# Exact cancellation for an $I=1$ nucleus

## 1. Premises and conventions

An electron spin $S=1/2$ is coupled to one nuclear spin $I=1$ in a static field $B_0$ along the laboratory axis $z$. Spin operators are dimensionless. Hamiltonians are divided by $h$, so their eigenvalues are frequencies. The results hold under four premises.

1. The electron $g$ factor and the hyperfine coupling $a$ are isotropic.
2. The nuclear $g$ factor $g_n$ is positive. The Larmor frequencies are $\nu_S=g\mu_BB_0/h$ and $\nu_I=g_n\mu_NB_0/h$.
3. The nucleus has quadrupole moment $Q$ and lies in an electric field gradient that is independent of the electron spin state. The principal axes $X,Y,Z$ are ordered by $|V_{ZZ}|\ge|V_{YY}|\ge|V_{XX}|$. With $eq=V_{ZZ}$,
$$K=\frac{e^2qQ}{4h},\qquad \eta=\frac{V_{XX}-V_{YY}}{V_{ZZ}},\qquad 0\le\eta\le1 .$$
We take $K>0$; Section 3 shows that the frequencies do not depend on this sign.
4. The electron is in the high-field limit, $\nu_S\gg|a|,\nu_I,K$. The part $a(S_xI_x+S_yI_y)$ of the hyperfine coupling, which connects states separated by about $\nu_S$, is dropped.

The spin Hamiltonian is then

$$\mathcal H=\nu_SS_z-\nu_II_z+aS_zI_z+H_Q,\qquad H_Q=K\left[3I_Z^2-2+\eta\,(I_X^2-I_Y^2)\right].\tag{1}$$

In the principal frame the field direction is $\mathbf n=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta)$, and $I_z=\mathbf n\cdot\mathbf I$.

## 2. Two electron manifolds

$S_z$ commutes with $\mathcal H$. The six-dimensional problem therefore splits into two blocks, $m_S=\pm1/2$. Apart from the constant $m_S\nu_S$, each block has the form

$$H(w)=H_Q-w\,\mathbf n\cdot\mathbf I,\qquad w=\nu_I-m_Sa .\tag{2}$$

The nucleus feels an effective field, the sum of the applied and hyperfine fields, with Larmor frequency $w$. The two values of $w$ are

$$\varepsilon=\nu_I-\frac{|a|}{2},\qquad W=\nu_I+\frac{|a|}{2}.$$

Call these the *cancelled* manifold (c) and the *reinforced* manifold (r). For $a>0$ the cancelled manifold is $m_S=+1/2$; for $a<0$ it is $m_S=-1/2$.

**Exact cancellation** is the condition $\varepsilon=0$:

$$\frac{|a|}{2}=\nu_I,\qquad\text{that is,}\qquad B_0=B_c=\frac{h|a|}{2g_n\mu_N}.\tag{3}$$

By premise 1 this condition does not contain $\mathbf n$. One field satisfies it for every orientation in a powder.

## 3. Matrix and secular equation

Use the Cartesian basis $|X\rangle,|Y\rangle,|Z\rangle$, defined by $I_j|j\rangle=0$. In it $(I_j)_{kl}=-i\epsilon_{jkl}$, with $\epsilon_{jkl}$ the Levi-Civita symbol. These matrices obey $[I_X,I_Y]=iI_Z$ and its cyclic permutations, and $\mathbf I^2=2$, so they represent spin 1. Their squares are diagonal:

$$I_X^2=\mathrm{diag}(0,1,1),\quad I_Y^2=\mathrm{diag}(1,0,1),\quad I_Z^2=\mathrm{diag}(1,1,0).$$

Insertion into (1) shows that $H_Q$ is diagonal too, with eigenvalues

$$E_X=K(1-\eta),\qquad E_Y=K(1+\eta),\qquad E_Z=-2{K} .\tag{4}$$

The effective field supplies the off-diagonal elements:

$$H(w)=\begin{pmatrix}E_X& iwn_Z&-iwn_Y\\ -iwn_Z&E_Y& iwn_X\\ iwn_Y&-iwn_X&E_Z\end{pmatrix}.$$

Expand $P(\lambda)=\det[\lambda-H(w)]$. The two products of three off-diagonal elements are imaginary and complex conjugate, so they cancel. What remains is

$$P(\lambda)=\prod_j(\lambda-E_j)-w^2\sum_jn_j^2\,(\lambda-E_j).\tag{5}$$

From (4),

$$\sum_jE_j=0,\qquad \sum_{j<k}E_jE_k=-K^2(3+\eta^2),\qquad E_XE_YE_Z=-2(1-\eta^2)K^3,$$

$$\sum_jn_j^2E_j=-Kf,\qquad f=3\cos^2\theta-1+\eta\sin^2\theta\cos2\phi .$$

With $\sum_jn_j^2=1$ the secular equation becomes

$$\lambda^3-p\lambda-D=0,\tag{6}$$

$$p=w^2+K^2(3+\eta^2),\qquad D=Kw^2f-2(1-\eta^2)K^3.$$

Three consequences follow.

- The orientation enters through the single term $Kw^2f$.
- The levels are even in $w$.
- Reversing $K$ reverses $D$ and leaves $p$ unchanged. All roots change sign, and the set of level spacings stays the same.

## 4. The cancelled manifold

At $w=\varepsilon=0$, $H=H_Q$. The levels are (4), ordered $E_Z<E_X\le E_Y$, and their spacings are the pure quadrupole frequencies

$$\boxed{\begin{aligned}\nu_0&=E_Y-E_X=2\eta K,\\ \nu_-&=E_X-E_Z=K(3-\eta),\\ \nu_+&=E_Y-E_Z=K(3+\eta).\end{aligned}}\tag{7}$$

None contains $\mathbf n$, so a powder gives three lines without orientational broadening. Addition gives

$$\nu_0+\nu_-=\nu_+ .$$

Any three levels obey such a sum rule. The mark of cancellation is therefore the independence of orientation, not the sum rule itself.

Since $\eta\le1$, the order is $\nu_0\le\nu_-\le\nu_+$, which fixes the assignment. For $\eta=0$ the lines $\nu_\pm$ merge and $\nu_0$ vanishes. For $\eta=1$ the lines $\nu_0$ and $\nu_-$ merge. Inverting (7),

$$K=\frac{\nu_++\nu_-}{6},\qquad \eta=\frac{3(\nu_+-\nu_-)}{\nu_++\nu_-}.\tag{8}$$

## 5. The reinforced manifold

### Solution of the cubic

Put $w=W$ in $p$ and $D$. At cancellation $W=2\nu_I=|a|$, but the steps of this section hold for any $W>0$.

$H$ is Hermitian, so the roots of (6) are real and the discriminant $4p^3-27D^2$ is non-negative. An angle $\delta$ can therefore be defined by

$$\sin3\delta=\frac{3\sqrt3}{2}\,\frac{D}{p^{3/2}},\qquad |\delta|\le\frac{\pi}{6}.\tag{9}$$

Substitute $\lambda=2\sqrt{p/3}\,\sin u$ and use $4\sin^3u-3\sin u=-\sin3u$. Equation (6) becomes $\sin3u=-\sin3\delta$, solved by $u=-\delta$ and $u=-\delta\pm2\pi/3$. In ascending order the levels are

$$\lambda_1=-\sqrt p\cos\delta+\sqrt{p/3}\,\sin\delta,$$

$$\lambda_2=-2\sqrt{p/3}\,\sin\delta,$$

$$\lambda_3=\sqrt p\cos\delta+\sqrt{p/3}\,\sin\delta .$$

For $K\to0$ they tend to $-W,0,W$, the states with $m_I=+1,0,-1$ along $\mathbf n$. The two inner spacings are accordingly called single-quantum frequencies, and the outer spacing the double-quantum frequency:

$$\nu_{21}=\sqrt p\cos\delta-\sqrt{3p}\,\sin\delta,\qquad \nu_{32}=\sqrt p\cos\delta+\sqrt{3p}\,\sin\delta,\tag{10}$$

$$\nu_{dq}=\lambda_3-\lambda_1=2\sqrt p\,\cos\delta .\tag{11}$$

### The double-quantum edge

Since $\cos\delta\le1$,

$$\boxed{\nu_{dq}\le\nu_{dq}^{\max}=2\sqrt{\left(\nu_I+\frac{|a|}{2}\right)^2+K^2(3+\eta^2)}}\tag{12}$$

Equality requires $D=0$, that is,

$$f=f_0=\frac{2(1-\eta^2)K^2}{W^2}.$$

The function $f$ is a mean of the three numbers $-E_j/K$ with weights $n_j^2$. It thus takes all values from $-(1+\eta)$, for the field along $Y$, to $2$, for the field along $Z$. A powder contains orientations with $f=f_0$ if $W^2\ge K^2(1-\eta^2)$. Under this condition (12) is the upper edge of the double-quantum line.

The lower edge belongs to the largest $|D|$. As $D$ is linear in $f$, it lies at the field along $Y$ or along $Z$.

Near the upper edge, $\nu_{dq}^{\max}-\nu_{dq}=\sqrt p\,\delta^2+O(\delta^4)$. A non-zero density of orientations in $\delta$ at $\delta=0$ therefore maps to a density in frequency proportional to $(\nu_{dq}^{\max}-\nu_{dq})^{-1/2}$. The distribution of double-quantum frequencies peaks at the edge (12).

### Widths for $K\ll W$

Expanding (9) gives $\delta=\frac{\sqrt3}{2}fK/W+O(K^3/W^3)$. Also $\sqrt p=W+\frac12(3+\eta^2)K^2/W+O(K^4/W^3)$. Equations (10) and (11) become

$$\nu_{32},\,\nu_{21}=W\pm\frac32Kf+O(K^2/W),$$

$$\nu_{dq}=2{W}+\frac{K^2}{W}\left(3+\eta^2-\frac34f^2\right)+O(K^4/W^3).\tag{13}$$

The single-quantum frequencies vary with orientation in first order in $K$. That term cancels in their sum, so the double-quantum line has a width of second order.

## 6. Small departures from cancellation

Let $\eta>0$ and $0<|\varepsilon|\ll\nu_0$. The roots $E_j$ are then simple, and (5) depends on $\varepsilon^2$, so the level shifts $s_j=\lambda-E_j$ start at order $\varepsilon^2$. Put $\lambda=E_X+s_X$ in (5) and keep that order:

$$s_X(E_X-E_Y)(E_X-E_Z)=\varepsilon^2\left[n_Y^2(E_X-E_Y)+n_Z^2(E_X-E_Z)\right].$$

Solve for $s_X$, use (7), and treat the other two roots in the same way:

$$s_X=\varepsilon^2\left(\frac{n_Y^2}{\nu_-}-\frac{n_Z^2}{\nu_0}\right),\quad s_Y=\varepsilon^2\left(\frac{n_X^2}{\nu_+}+\frac{n_Z^2}{\nu_0}\right),\quad s_Z=-\varepsilon^2\left(\frac{n_X^2}{\nu_+}+\frac{n_Y^2}{\nu_-}\right).\tag{14}$$

The lines $\nu_0,\nu_-,\nu_+$ move by $s_Y-s_X$, $s_X-s_Z$ and $s_Y-s_Z$. They are stationary with respect to $B_0$ at $B_c$ and broaden quadratically on either side. The largest shift at this order is $2\varepsilon^2/\nu_0$, that of $\nu_0$ for the field along $Z$.

## 7. Appearance in the electron spin echo

Add three premises: the pulses are instantaneous and non-selective, the initial spin polarisation is proportional to $S_z$, and there is no relaxation. Consider the sequence $\pi/2-\tau-\pi-\tau$ at cancellation, and write $U_c=e^{-2\pi iH(0)\tau}$ and $U_r=e^{-2\pi iH(W)\tau}$.

The first pulse creates an electron coherence whose nuclear part is the unit matrix. Free evolution turns this into $U_cU_r^\dagger$. The $\pi$ pulse exchanges the manifolds, so the second interval gives $U_rU_cU_r^\dagger U_c^\dagger$, and the electron Zeeman phase cancels. The normalised echo is

$$V(\tau)=\tfrac13\,\mathrm{Re}\,\mathrm{Tr}\left(U_rU_cU_r^\dagger U_c^\dagger\right).$$

Insert the eigenstates $|j\rangle$ of manifold c and $|k\rangle$ of manifold r, with overlaps $M_{jk}=\langle j|k\rangle$:

$$V(\tau)=\tfrac13\,\mathrm{Re}\sum_{jj'kk'}M_{jk}M_{j'k}^*M_{j'k'}M_{jk'}^*\;e^{2\pi i(E_j-E_{j'}-\lambda_k+\lambda_{k'})\tau}.$$

Terms with $k=k'$ and $j\ne j'$ oscillate at the quadrupole frequencies (7). Terms with $j=j'$ and $k\ne k'$ oscillate at the frequencies (10) and (11). Terms with both pairs unequal give sums and differences of the two sets. Combining each term with its complex conjugate gives the cosine amplitudes

$$A_{jj'}=\tfrac23\sum_k|M_{jk}|^2|M_{j'k}|^2,\qquad A_{dq}=\tfrac23\sum_j|M_{j1}|^2|M_{j3}|^2 .$$

For $K/W\to0$ the states $|k\rangle$ become eigenstates of $I_z=\mathbf n\cdot\mathbf I$, with projectors $1-I_z^2$ and $(I_z^2\pm I_z)/2$. Their diagonal elements in the Cartesian basis are $|M_{j2}|^2=n_j^2$ and $|M_{j1}|^2=|M_{j3}|^2=(1-n_j^2)/2$. Hence

$$A_{jj'}=\tfrac23\left[n_j^2n_{j'}^2+\tfrac12(1-n_j^2)(1-n_{j'}^2)\right],\qquad A_{dq}=\tfrac16\Big(1+\sum_jn_j^4\Big).$$

The averages over the sphere are $\langle n_j^2\rangle=1/3$, $\langle n_j^4\rangle=1/5$ and $\langle n_j^2n_{j'}^2\rangle=1/15$ for $j\ne j'$. They give

$$\langle A_{jj'}\rangle=\frac{8}{45},\qquad \langle A_{dq}\rangle=\frac{4}{15}.$$

These amplitudes carry no small factor $K/W$. The nuclear states are fixed by the field gradient in one manifold and by the magnetic field in the other, so the two bases stay different even for a weak quadrupole coupling.

## 8. Illustration: remote $^{14}$N of imidazole bound to Cu$^{2+}$

Model the copper centre as a spin $1/2$ and the remote, non-coordinating nitrogen as a spin 1, with no other nuclei. Assume $g$ = 2.1, $g_n$ = 0.4, $a$ = 2.0 MHz, $K$ = 0.4 MHz and $\eta$ = 0.8. All five are assumed round values, and the results are those of the model.

**Field.** Equation (3) gives $B_c$ = 328 mT, where $\nu_I$ = 1 MHz. The electron resonates at $\nu_S$ = 9.64 GHz, in the X band.

**Cancelled manifold** ($m_S=+1/2$). Equation (7) gives $\nu_0$ = 0.64 MHz, $\nu_-$ = 0.88 MHz and $\nu_+$ = 1.52 MHz for every orientation.

**Reinforced manifold** ($m_S=-1/2$). Here $W$ = 2.00 MHz, and the condition $W^2\ge K^2(1-\eta^2)$ is met. Equations (9) to (11) give:

| Field direction | $f$ | $\nu_{21}$ (MHz) | $\nu_{32}$ (MHz) | $\nu_{dq}$ (MHz) |
|---|---|---|---|---|
| along $X$ | -0.200 | 2.260 | 2.020 | 4.279 |
| along $Y$ | -1.800 | 3.128 | 0.968 | 4.096 |
| along $Z$ | 2.000 | 0.825 | 3.225 | 4.051 |
| $f=f_0$ | 0.029 | 2.141 | 2.141 | 4.281 |

The double-quantum line runs from 4.05 MHz, for the field along $Z$, to the edge (12) at 4.28 MHz. Its full width is 0.23 MHz, whereas $\nu_{32}$ changes by 2.26 MHz between $Y$ and $Z$.

The frequencies (10) and (11) of the reinforced manifold are compared in the figure with the quadrupole lines (7) of the cancelled manifold, as the field turns from $Z$ to $Y$ at $B_0=B_c$, with $W$ = 2.00 MHz, $K$ = 0.4 MHz and $\eta$ = 0.8. The three quadrupole lines are horizontal, while $\nu_{21}$ and $\nu_{32}$ sweep in opposite directions and cross where $f=f_0$. Their sum $\nu_{dq}$ varies little and reaches the edge (12), 4.28 MHz, at that crossing.

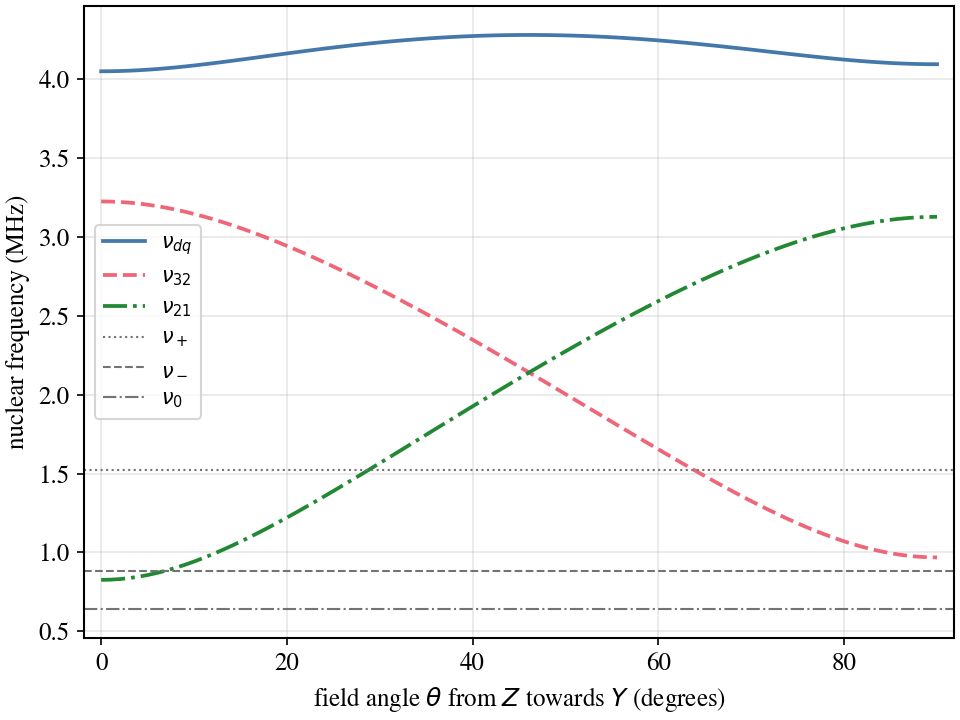

**Detuning.** Raising the field by 5 % gives $\varepsilon$ = 50 kHz. By (14) the largest shift of a quadrupole line is 7.81 kHz; diagonalising (2) gives 7.77 kHz.

**Recovery of the couplings.** The three quadrupole lines return $K$ and $\eta$ through (8). The edge (12) then returns

$$|a|=2\sqrt{\tfrac14\left(\nu_{dq}^{\max}\right)^2-K^2(3+\eta^2)}-2\nu_I ,$$

which is 2.00 MHz. Reading the edge as $2\nu_I+|a|$, without the quadrupole term, would give 2.28 MHz, too high by 14 %.